\section*{Nucleation flux through an Al--N oligomer ladder with losses}

\subsection*{Premises and steady flux}

I model the reaction of trimethylaluminium (TMAl) with excess NH$_3$ by assuming that each TMAl molecule yields one monomer containing one Al and one N atom. The gas is uniform and isothermal. Monomers, at concentration $c$, add irreversibly to every oligomer with the same rate constant $k$. Oligomers do not react with each other, the ladder has no upper end, and each oligomer is removed at a size-independent rate $L$.

I write $c_n$ for the concentration of $n$-mers and $J_n$ for the number of events forming them per unit volume and time. My convention for the first step is $J_2=kc^2$, with two monomers consumed per event. For $n\ge2$,
\begin{equation}
\frac{dc_n}{dt}=J_n-(kc+L)\,c_n,\qquad J_{n+1}=kc\,c_n .
\label{eq:ladder}
\end{equation}
In the steady state $c_n=J_n/(kc+L)$, so each rung passes on the same fraction $p$ of its inflow:
\begin{equation}
J_n=kc^2p^{\,m},\qquad p=\frac{kc}{kc+L},\qquad m=n-2 .
\label{eq:flux}
\end{equation}
I define the nucleation flux as $J_n$ at a chosen size $n\ge3$; then $m$ counts the intermediates that must survive.

\subsection*{Dimensional analysis}

The four quantities $J_n$, $k$, $c$ and $L$ involve two dimensions, length and time, so they form two dimensionless groups. I choose $kJ_n/L^2$ and the ratio of addition to loss, $x=kc/L$:
\begin{equation}
\frac{kJ_n}{L^2}=\frac{x^n}{(1+x)^{m}} .
\label{eq:scaled}
\end{equation}
Logarithmic differentiation gives the local order in monomer,
\begin{equation}
\nu_c=\frac{\partial\ln J_n}{\partial\ln c}
=2+\frac{(n-2)L}{kc+L}=\frac{n+2x}{1+x}.
\label{eq:order}
\end{equation}
Each intermediate thus adds its loss probability $1-p$ to the order. At fixed $c$, Eq.~\eqref{eq:scaled} makes the exponents of $k$ and $L$ equal to $\nu_c-1$ and $2-\nu_c$.

\subsection*{Limits and crossovers at fixed monomer concentration}

When loss dominates, I expand $(1+x)^{-m}$ at fixed $m$:
\begin{equation}
J_n=\frac{k^{n-1}c^n}{L^{n-2}}\left[1-mx+O(x^2)\right],\qquad
\nu_c=n-mx+O(x^2).
\label{eq:small}
\end{equation}
When addition dominates, I expand $p^m=(1+1/x)^{-m}$:
\begin{equation}
J_n=kc^2\left[1-\frac{m}{x}+O(x^{-2})\right],\qquad
\nu_c=2+\frac{m}{x}+O(x^{-2}).
\label{eq:large}
\end{equation}
The leading terms intersect at $x=1$, where the order lies halfway between $n$ and 2 and both terms exceed the flux by the factor $2^m$.

To locate the edges of the crossover I ask where the flux is half of each leading term. The conditions $(1+x_-)^m=2$ and $(1+1/x_+)^m=2$ give
\begin{equation}
x_+=\frac{1}{x_-}=\frac{1}{2^{1/m}-1}
=\frac{m}{\ln2}-\frac12+\frac{\ln2}{12m}+O(m^{-3}).
\label{eq:edges}
\end{equation}
The crossover spans a factor $x_+^2$ in concentration, which grows as $m^2$ for long ladders.

For large $m$ at fixed $\xi=m/x$, expanding $-m\ln(1+\xi/m)$ gives
\begin{equation}
p^m=e^{-\xi}\left[1+\frac{\xi^2}{2m}+O(m^{-2})\right].
\end{equation}
Dimerisation therefore sets the flux when $kc\gg mL$, while the leading term of Eq.~\eqref{eq:small} requires $kc\ll L/m$.

\subsection*{Short and long times}

I switch on a constant $c$ at $t=0$ in a gas free of oligomers and write $J_n(t)=kc^2p^mG_m(u)$ with $u=(kc+L)t$. Equation~\eqref{eq:ladder} becomes $G_m'=G_{m-1}-G_m$, with $G_0=1$ and $G_m(0)=0$ for $m\ge1$. Its solution is
\begin{equation}
G_m(u)=1-e^{-u}\sum_{j=0}^{m-1}\frac{u^j}{j!}.
\end{equation}
For small $u$,
\begin{equation}
J_n(t)=kc^2\,\frac{(kct)^m}{m!}\left[1-\frac{m\,u}{m+1}+O(u^2)\right],
\end{equation}
so the early flux has order $n$ at any $x$, and the loss first enters in the correction. For large $u$,
\begin{equation}
1-G_m=\frac{u^{m-1}e^{-u}}{(m-1)!}\left[1+\frac{m-1}{u}+O(u^{-2})\right].
\end{equation}
I take the lag time as the crossover between these regimes:
\begin{equation}
t_{\rm lag}=\int_0^\infty(1-G_m)\,dt=\frac{m}{kc+L}.
\end{equation}
Increasing $L$ at fixed $c$ shortens the lag and lowers the steady flux.

\subsection*{Fixed supply of monomer}

I now supply monomers at a rate $S$ per unit volume and assume that they too are removed at the rate $L$. In the steady state the ladder consumes $2J_2+\sum_{n\ge3}J_n=kc^2(2+x)$ monomers per unit volume and time, since $p/(1-p)=x$. The balance $S=Lc+kc^2(2+x)$ becomes
\begin{equation}
\sigma\equiv\frac{kS}{L^2}=x(1+x)^2 .
\label{eq:balance}
\end{equation}
The right side increases monotonically from zero, so each $\sigma$ fixes one positive $x$. The fraction of Al leaving as monomer is $f=Lc/S=(1+x)^{-2}$; it falls to one half at $\sigma=2(\sqrt2-1)$.

Inverting Eq.~\eqref{eq:balance} gives $x=\sigma-2\sigma^2+O(\sigma^3)$ for weak supply and $x=\sigma^{1/3}-\frac23+O(\sigma^{-1/3})$ for strong supply. Substitution in Eqs.~\eqref{eq:small} and \eqref{eq:large} yields, respectively,
\begin{equation}
J_n=\frac{k^{n-1}S^n}{L^{2n-2}}\left[1-(3n-2)\sigma+O(\sigma^2)\right]
\label{eq:weak}
\end{equation}
and
\begin{equation}
J_n=\left(\frac{S^2L^2}{k}\right)^{1/3}
\left[1-\left(n-\tfrac23\right)\sigma^{-1/3}+O(\sigma^{-2/3})\right].
\label{eq:strong}
\end{equation}
The power $2/3$ follows from the oligomer population $\sum_{n\ge2}c_n=J_2/L=xc$. At large $x$ addition to this population takes most of the supply, so $S\simeq k^2c^3/L$ and $kc^2\propto S^{2/3}$.

Dividing Eq.~\eqref{eq:order} by $d\ln\sigma/d\ln x=(1+3x)/(1+x)$ gives the order in supply,
\begin{equation}
\nu_S=\frac{\partial\ln J_n}{\partial\ln S}=\frac{n+2x}{1+3x}.
\end{equation}
The yield $J_n/S=x^{n-1}/(1+x)^n$ peaks where $\nu_S=1$:
\begin{equation}
x=n-1,\qquad \sigma=(n-1)n^2,\qquad
\left(\frac{J_n}{S}\right)_{\max}=\frac{(n-1)^{n-1}}{n^n}.
\label{eq:peak}
\end{equation}

\subsection*{Pressure scaling}

For an ideal gas at pressure $P$ and temperature $T$, with TMAl inlet mole fraction $y$ and residence time $\tau$, I set
\begin{equation}
S=\frac{yP}{k_BT\tau},\qquad L=\frac1\tau+\frac{\pi^2D}{h^2}.
\end{equation}
The second loss term is the decay rate of the lowest diffusion mode between absorbing plates a distance $h$ apart; I apply it to the uniform gas with one diffusivity $D$ for all sizes. I hold temperature, geometry and molar flows fixed, and assume $D\propto1/P$ and a pressure-independent $k$. Then $\tau\propto P$, $S$ is constant, $L\propto1/P$ and $\sigma\propto P^2$. Since the yield at given $n$ is a function of $\sigma$,
\begin{equation}
\nu_P=\frac{d\ln J_n}{d\ln P}=2(\nu_S-1)=\frac{2(n-1-x)}{1+3x}.
\end{equation}
This exponent falls from $2(n-1)$ at low pressure to $-2/3$ at high pressure and vanishes at the peak given by Eq.~\eqref{eq:peak}.

\subsection*{Numbers for the model gas}

I take $T=1200$~K, $y=5.0 \times 10^{-5}$, $h=2$~cm and $n=8$, with $\tau=0.05$~s at $P=5$~kPa. I assume $k=1.0 \times 10^{-10}$~cm$^3$\,s$^{-1}$ and, at that pressure, $D=20$~cm$^2$\,s$^{-1}$; the numbers below belong to this model.

At this pressure $S=3.02 \times 10^{14}$~cm$^{-3}$\,s$^{-1}$, $L=69.3$~s$^{-1}$ and $\sigma=6.28$. Equation~\eqref{eq:balance} gives $x=1.25$, or $c=8.63 \times 10^{11}$~cm$^{-3}$. A fraction $p^m=0.0291$ of the dimers reaches size $n$. With $c$ held at this value the lag is $38.5$~ms. Varying the pressure gives:

\begin{center}
\begin{tabular}{ccccccc}
\hline
$P$ (kPa) & $x$ & $f$ & $J_n$ (cm$^{-3}$\,s$^{-1}$) & $\nu_c$ & $\nu_S$ & $\nu_P$\\
\hline
$0.5$ & $0.0562$ & $0.896$ & $3.47 \times 10^{5}$ & $7.68$ & $6.94$ & $11.88$\\
$1$ & $0.180$ & $0.718$ & $4.95 \times 10^{8}$ & $7.08$ & $5.43$ & $8.85$\\
$2.5$ & $0.607$ & $0.387$ & $2.06 \times 10^{11}$ & $5.73$ & $3.27$ & $4.53$\\
$5$ & $1.25$ & $0.198$ & $2.17 \times 10^{12}$ & $4.67$ & $2.22$ & $2.43$\\
$10$ & $2.30$ & $0.0917$ & $7.32 \times 10^{12}$ & $3.82$ & $1.59$ & $1.19$\\
$20$ & $4.01$ & $0.0399$ & $1.27 \times 10^{13}$ & $3.20$ & $1.23$ & $0.46$\\
\hline
\end{tabular}
\end{center}

The crossover runs from $x_-=0.122$ at $0.784$~kPa to $x_+=8.17$ at $52.3$~kPa, with $x=1$ at $3.99$~kPa. Half of the Al leaves in oligomers at $1.82$~kPa. The flux peaks at $42.2$~kPa, above the tabulated range, with a yield of $0.0491$ nuclei per supplied monomer.

The nucleation flux $J_n$ is plotted against pressure for $n=4$, $8$ and $12$, with $S$ and $k$ held fixed and $L\propto1/P$. At low pressure it rises steeply and depends strongly on $n$, and its peak moves to higher pressure as $n$ grows. Beyond their peaks all three curves approach from below the leading term of Eq.~\eqref{eq:strong}, which is independent of $n$ and falls as $P^{-2/3}$.

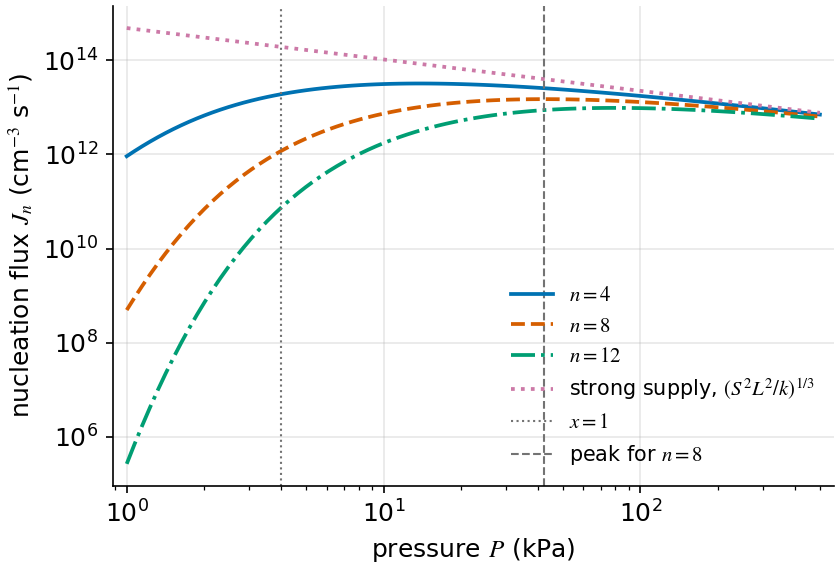

In the first row $\sigma=0.0628$ is below one tenth, but the correction parameter $(3n-2)\sigma=1.38$ exceeds one, and the leading term of Eq.~\eqref{eq:weak} is too large by a factor $3.33$. Halving the pressure from $5$ to $2.5$~kPa divides the flux by $10.5$, whereas halving it from $1$ to $0.5$~kPa divides it by $1430$. Both ratios lie below the low-pressure limit $2^{2(n-1)}$.